# Saturation efficiency of a rising carrier bubble

## Problem

A bubbler supplies a chemical vapour deposition reactor with a low-volatility amido precursor. Nitrogen leaves a dip tube at a depth $H$ below the liquid surface, rises as large bubbles and carries the vapour it has collected to the outlet. The **saturation efficiency** $\eta$ is the precursor partial pressure in a bubble on reaching the surface, divided by the saturation vapour pressure at the liquid temperature.

The precursor is a model liquid. Its properties and the bubble parameters are assumed round values, so the numerical results belong to this model and not to a particular compound.

| Quantity | Symbol | Value | Status |
|---|---|---|---|
| Temperature of liquid and gas | $T$ | 330 K | given |
| Headspace pressure | $P$ | 100 kPa | given |
| Nitrogen flow | $Q_0$ | 200 sccm | given |
| Initial depth above the tube outlet | $H_1$ | 100 mm | given |
| Depth at which the vessel is refilled | $H_2$ | 40 mm | given |
| Cross-section of the liquid column | $A$ | 80 cm² | given |
| Gravitational acceleration | $g$ | 9.81 m/s² | given |
| Saturation vapour pressure at $T$ | $p_s$ | 100 Pa | assumed |
| Precursor molar mass | $M$ | 250 g/mol | assumed |
| Liquid density | $\rho$ | 1000 kg/m³ | assumed |
| Bubble radius | $a$ | 5 mm | assumed |
| Rise speed | $U$ | 250 mm/s | assumed |
| Gas-side mass-transfer coefficient | $k$ | 8 mm/s | assumed |

One sccm is one cubic centimetre per minute at $T_0$ = 273.15 K and $P_0$ = 101.325 kPa. The gas constant is $R$ = 8.314 J/(mol K).

The model rests on five premises.

1. The gases are ideal, and gas and liquid share the uniform temperature $T$. Nitrogen does not dissolve, and the precursor does not react.
2. Each bubble is a sphere of fixed radius $a$ at pressure $P$ and rises at constant speed $U$, independently of the others. The vapour is dilute, $p_s \ll P$, and its contribution to the bubble volume is omitted.
3. The liquid is pure precursor, and the gas at the interface is in equilibrium with it. The resistance to transfer lies on the gas side and is described by a constant $k$.
4. A bubble contains no precursor when it starts to rise.
5. Transfer stops when the bubble reaches the surface. No vapour is gained or lost in the headspace or the delivery line.

**Tasks**

- **(a)** Derive $\eta$ as a function of $a$, $U$, $k$ and $H$, and evaluate it at $H_1$.
- **(b)** Find the molar and mass delivery rates at $H_1$.
- **(c)** Find the depth needed for a target efficiency $\eta_t$ = 0.95.
- **(d)** Find how much the delivery falls between $H_1$ and $H_2$, and how long this takes at constant nitrogen flow.
- **(e)** Assume that $k \propto 1/a$ and $U \propto \sqrt{a}$ when the bubble size is changed. Find the radius that reaches $\eta_t$ at $H_2$.
- **(f)** Now treat $k$ as unknown. In a hypothetical test, the delivery at $H_1$ is $r$ = 1.4 times the delivery at $H_1/2$, with all other conditions unchanged. Find the efficiency at $H_1$ and the value of $k$.
- **(g)** Find the change in radius that hydrostatic pressure and vapour uptake would cause during one rise from $H_1$.

## Solution

### (a) Precursor balance on one bubble

Let $c$ be the molar concentration of precursor averaged over the bubble volume, and $p = cRT$ the corresponding partial pressure. By premise 3, the concentration at the interface is the saturation value:

$c_s = p_s/(RT)$ = (100 Pa)/(8.314 J/(mol K) × 330 K) = 0.0364 mol/m³.

We count the molar flux $J$ as positive from liquid to gas and define $k$ on a concentration basis:

$$J = k\,(c_s - c).$$

With $J$ in mol/(m² s) and $c$ in mol/m³, $k$ has the unit of a speed. The bubble has surface area $4\pi a^2$ and fixed volume $V_b = \tfrac{4}{3}\pi a^3$. Its precursor content grows at the rate at which vapour crosses its surface:

$$\frac{4}{3}\pi a^3\,\frac{dc}{dt} = 4\pi a^2 k\,(c_s - c),$$

where $t$ is the time since release. Division by the volume brings in the surface-to-volume ratio $3/a$:

$$\frac{dc}{dt} = \frac{c_s - c}{\tau}, \qquad \tau = \frac{a}{3k}.$$

We separate the variables and integrate from $c = 0$ at $t = 0$, as premise 4 requires:

$$\int_0^{c}\frac{dc'}{c_s - c'} = -\ln\left(1 - \frac{c}{c_s}\right) = \frac{t}{\tau}.$$

The concentration is therefore $c = c_s\,(1 - e^{-t/\tau})$. The bubble reaches the surface after the rise time $t_r = H/U$. At fixed temperature $p/p_s = c/c_s$, so under premises 1 to 5 the efficiency is

$$\boxed{\eta = 1 - \exp\left(-\frac{3kH}{aU}\right)} \tag{1}$$

The exponent defines the number of transfer units $N$ and the saturation length $L$:

$$N = \frac{3kH}{aU} = \frac{t_r}{\tau} = \frac{H}{L}, \qquad L = \frac{aU}{3k}. \tag{2}$$

Over each length $L$ of rise, the remaining deficit $1 - c/c_s$ shrinks by a factor $e$. The vapour pressure has cancelled from equation (1), because the initial flux and the amount needed to saturate the bubble are both proportional to $c_s$. At given $a$, $U$ and $k$, a lower volatility reduces the amount delivered and leaves the fractional saturation unchanged.

At the initial depth the data give:

- Time constant: $\tau$ = (5 mm)/(3 × 8 mm/s) = 0.208 s.
- Rise time: $t_r$ = (100 mm)/(250 mm/s) = 0.400 s.
- Saturation length: $L = U\tau$ = 250 mm/s × 0.208 s = 52.1 mm.
- Transfer units: $N_1$ = (100 mm)/(52.1 mm) = 1.92.

The efficiency is $\eta_1 = 1 - e^{-N_1}$ = **0.853**, and the bubble leaves with a precursor partial pressure $\eta_1 p_s$ = 85.3 Pa.

### (b) Delivery rate

The ideal-gas law at the standard conditions converts the nitrogen flow to a molar flow:

$\dot n_c = P_0Q_0/(RT_0)$ = (101.325 kPa × 3.33 × 10⁻⁶ m³/s)/(8.314 J/(mol K) × 273.15 K) = 1.49 × 10⁻⁴ mol/s.

Inside the bubbler this gas has the volume flow $\dot n_c RT/P$. Each bubble holds $V_b$ = 0.524 cm³, so bubbles form at the frequency $f = \dot n_c RT/(PV_b)$ = 7.79 s⁻¹. Each one carries $\eta c_s V_b$ moles of precursor to the surface, and the precursor flow is

$$\dot n_p = f\,\eta\,c_s V_b = \eta\,\dot n_s, \qquad \dot n_s = \dot n_c\,\frac{p_s}{P}. \tag{3}$$

Here $\dot n_s$ is the flow that saturated bubbles would deliver. With $p_s/P$ = 0.00100, it equals 1.49 × 10⁻⁷ mol/s. At the initial depth,

$\dot n_p$ = 0.853 × 1.49 × 10⁻⁷ mol/s = **1.27 × 10⁻⁷ mol/s**.

Multiplication by the molar mass gives the mass rate $\dot m = M\dot n_p$ = 3.17 × 10⁻⁸ kg/s, or **0.114 g/h**.

### (c) Depth for the target efficiency

Solving equation (1) for the depth gives

$$H_t = L\,N_t, \qquad N_t = \ln\frac{1}{1 - \eta_t}. \tag{4}$$

The target requires $N_t$ = 3.00 transfer units, so

$H_t$ = 52.1 mm × 3.00 = **156 mm**.

This exceeds the initial depth of 100 mm, so the large bubbles miss the target even in the freshly filled vessel. By equation (4), each halving of the deficit $1 - \eta$ takes an additional depth $L\ln 2$ = 36.1 mm.

### (d) Drift as the liquid is consumed

At the refill level, $N_2$ = (40 mm)/(52.1 mm) = 0.768 and $\eta_2$ = 0.536. By equation (3), delivery at fixed $T$, $P$ and nitrogen flow is proportional to $\eta$. The mass rate falls to 0.0717 g/h, a relative loss of $1 - \eta_2/\eta_1$ = **37.2 %**.

The sensitivity to the level follows from differentiating equation (1):

$$S = \frac{d\ln\eta}{d\ln H} = \frac{N}{e^N - 1}.$$

Since $(e^N - 1)/N = 1 + N/2 + N^2/6 + \dots$ increases with $N$, the sensitivity grows as the vessel empties. It rises from 0.330 at $H_1$ to 0.665 at $H_2$.

To find the duration, let $\theta$ be the operating time. We compute the level from the liquid volume, omitting the volume displaced by the bubbles, and treat it as constant during a single rise. The mass balance $\rho A\,dH/d\theta = -M\dot n_p$ then becomes

$$\frac{dH}{d\theta} = -v\left(1 - e^{-H/L}\right), \qquad v = \frac{M\dot n_s}{\rho A}.$$

The speed $v$ at which the level would fall with saturated bubbles is

$v$ = (0.250 kg/mol × 1.49 × 10⁻⁷ mol/s)/(1000 kg/m³ × 0.00800 m²) = 4.65 × 10⁻⁹ m/s.

During one rise the level moves by less than $v\,t_r$ = 1.86 nm, which is below a millionth of either depth. The derivative of $L\ln(e^{H/L} - 1)$ with respect to $H$ is $1/(1 - e^{-H/L})$, so separation of variables gives

$$\theta = \frac{1}{v}\int_{H_2}^{H_1}\frac{dH}{1 - e^{-H/L}} = \frac{L}{v}\,\ln\frac{e^{N_1} - 1}{e^{N_2} - 1}. \tag{5}$$

With $L/v$ = 1.12 × 10⁷ s and a logarithm of 1.62, the time to refill is 1.81 × 10⁷ s, or **5030 h** of flow. Saturated bubbles would remove the same liquid in $(H_1 - H_2)/v$ = 3590 h. The ratio of the shorter time to the longer is the time-averaged efficiency, 0.712.

If $a$, $U$ and $k$ stay fixed when the nitrogen flow changes, equation (3) shows that a flow $Q_0\eta_1/\eta_2$ = 318 sccm restores the initial precursor delivery at $H_2$. The outlet mole fraction $\eta_2 p_s/P$ keeps its reduced value.

### (e) Bubble radius for the target at the refill level

At fixed vapour diffusivity $D$, the assumed law $k \propto 1/a$ amounts to a constant Sherwood number $2ka/D$. The assumed law $U \propto \sqrt{a}$ amounts to a constant Froude number $U/\sqrt{ga}$. With primes marking the new bubbles, equation (2) gives

$$\frac{L'}{L} = \frac{a'}{a}\,\frac{U'}{U}\,\frac{k}{k'} = \left(\frac{a'}{a}\right)^{5/2}. \tag{6}$$

One power of the radius comes from the surface-to-volume ratio, one from the transfer coefficient and one half from the rise speed. To meet the target at $H_2$, equation (4) requires

$L' = H_2/N_t$ = (40 mm)/3.00 = 13.4 mm.

Then $L'/L$ = 0.256, and the radius is $a' = a\,(L'/L)^{2/5}$ = **2.90 mm**. Under these scaling laws, any smaller radius exceeds the target.

| Quantity | Original bubbles | Smaller bubbles |
|---|---|---|
| Radius (mm) | 5.00 | 2.90 |
| Rise speed (mm/s) | 250 | 190 |
| Transfer coefficient (mm/s) | 8.00 | 13.8 |
| Saturation length (mm) | 52.1 | 13.4 |
| Efficiency at $H_1$ | 0.8534 | 0.9994 |
| Efficiency at $H_2$ | 0.5361 | 0.9500 |
| Loss of delivery from $H_1$ to $H_2$ (%) | 37.2 | 4.95 |

The smaller bubbles raise the delivery and reduce its drift. Their efficiency stays between $\eta_t$ and 1 throughout the run, so the relative loss is less than $1 - \eta_t$.

Between $H_2$ and $H_1$ the efficiency of the smaller bubbles has almost levelled off, while that of the original bubbles still climbs from 0.536 to 0.853. The curves show equation (1) against the depth $H$, with the saturation length fixed at $L$ = 52.1 mm for the original radius and $L'$ = 13.4 mm for the smaller one. The smaller bubbles reach the target $\eta_t$ = 0.95 at the refill depth, whereas the original ones need 156 mm, more than the freshly filled vessel provides.

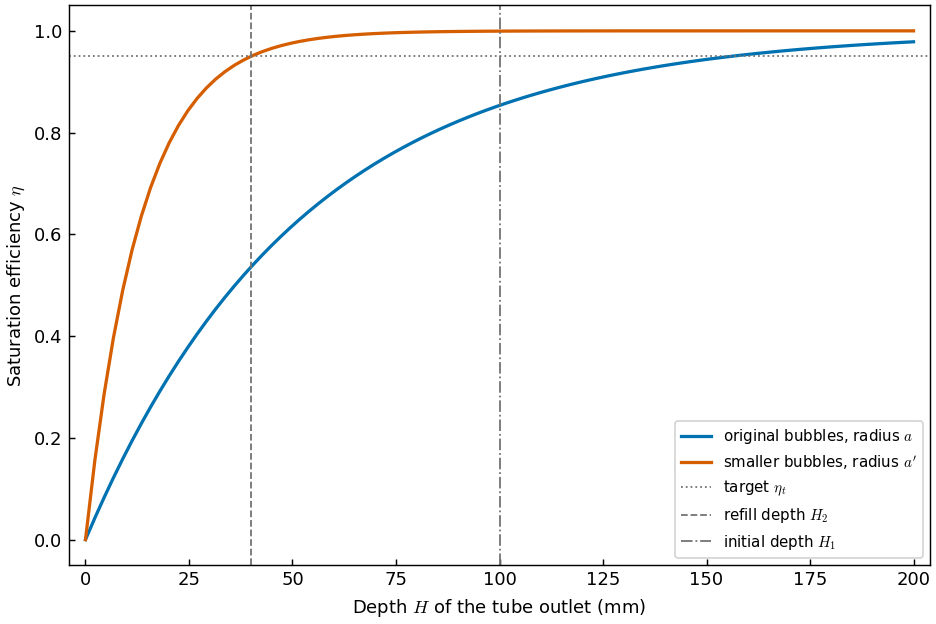

### (f) Efficiency from readings at two levels

The factor $\dot n_s$ in equation (3) is the same at both levels and cancels from the ratio of the deliveries. Let $N$ be the number of transfer units at $H_1$ in this test. Factoring the numerator as a difference of squares gives

$$r = \frac{1 - e^{-N}}{1 - e^{-N/2}} = 1 + e^{-N/2}.$$

For positive, finite $N$ the model thus requires $1 < r < 2$, which the reading satisfies. Substituting $e^{-N/2} = r - 1$ into equations (1) and (2) yields

$$\eta = 1 - (r - 1)^2 = r\,(2 - r), \qquad k = -\frac{2aU}{3H_1}\,\ln(r - 1). \tag{7}$$

The efficiency at $H_1$ is **0.840**, obtained without a value for the vapour pressure, the bubble radius or the rise speed. The number of transfer units is $N = -2\ln(r - 1)$ = 1.83. With the assumed radius and speed,

$k$ = (5 mm × 250 mm/s × 1.83)/(3 × 100 mm) = **7.64 mm/s**.

### (g) Change of radius during the rise

For this part we let the bubble expand and set its pressure equal to that of the surrounding liquid, omitting capillary pressure. At release it contains pure nitrogen at $P + \rho gH_1$, where

$\rho gH_1$ = 1000 kg/m³ × 9.81 m/s² × 0.100 m = 981 Pa.

At the surface the nitrogen partial pressure is $P - p$, with $p$ between 0 and $p_s$. The amount of nitrogen and its temperature are fixed, so the product of its partial pressure and the bubble volume is constant. Hence

$$\frac{a_{\text{out}}}{a_{\text{in}}} = \left(\frac{P + \rho gH_1}{P - p}\right)^{1/3} \le \left(\frac{P + \rho gH_1}{P - p_s}\right)^{1/3}.$$

The radius grows by at most **0.359 %**. The expansion omitted in premise 2 is therefore less than one percent in radius for these data, and the hydrostatic head contributes more to it than the vapour does, since $\rho gH_1 > p_s$.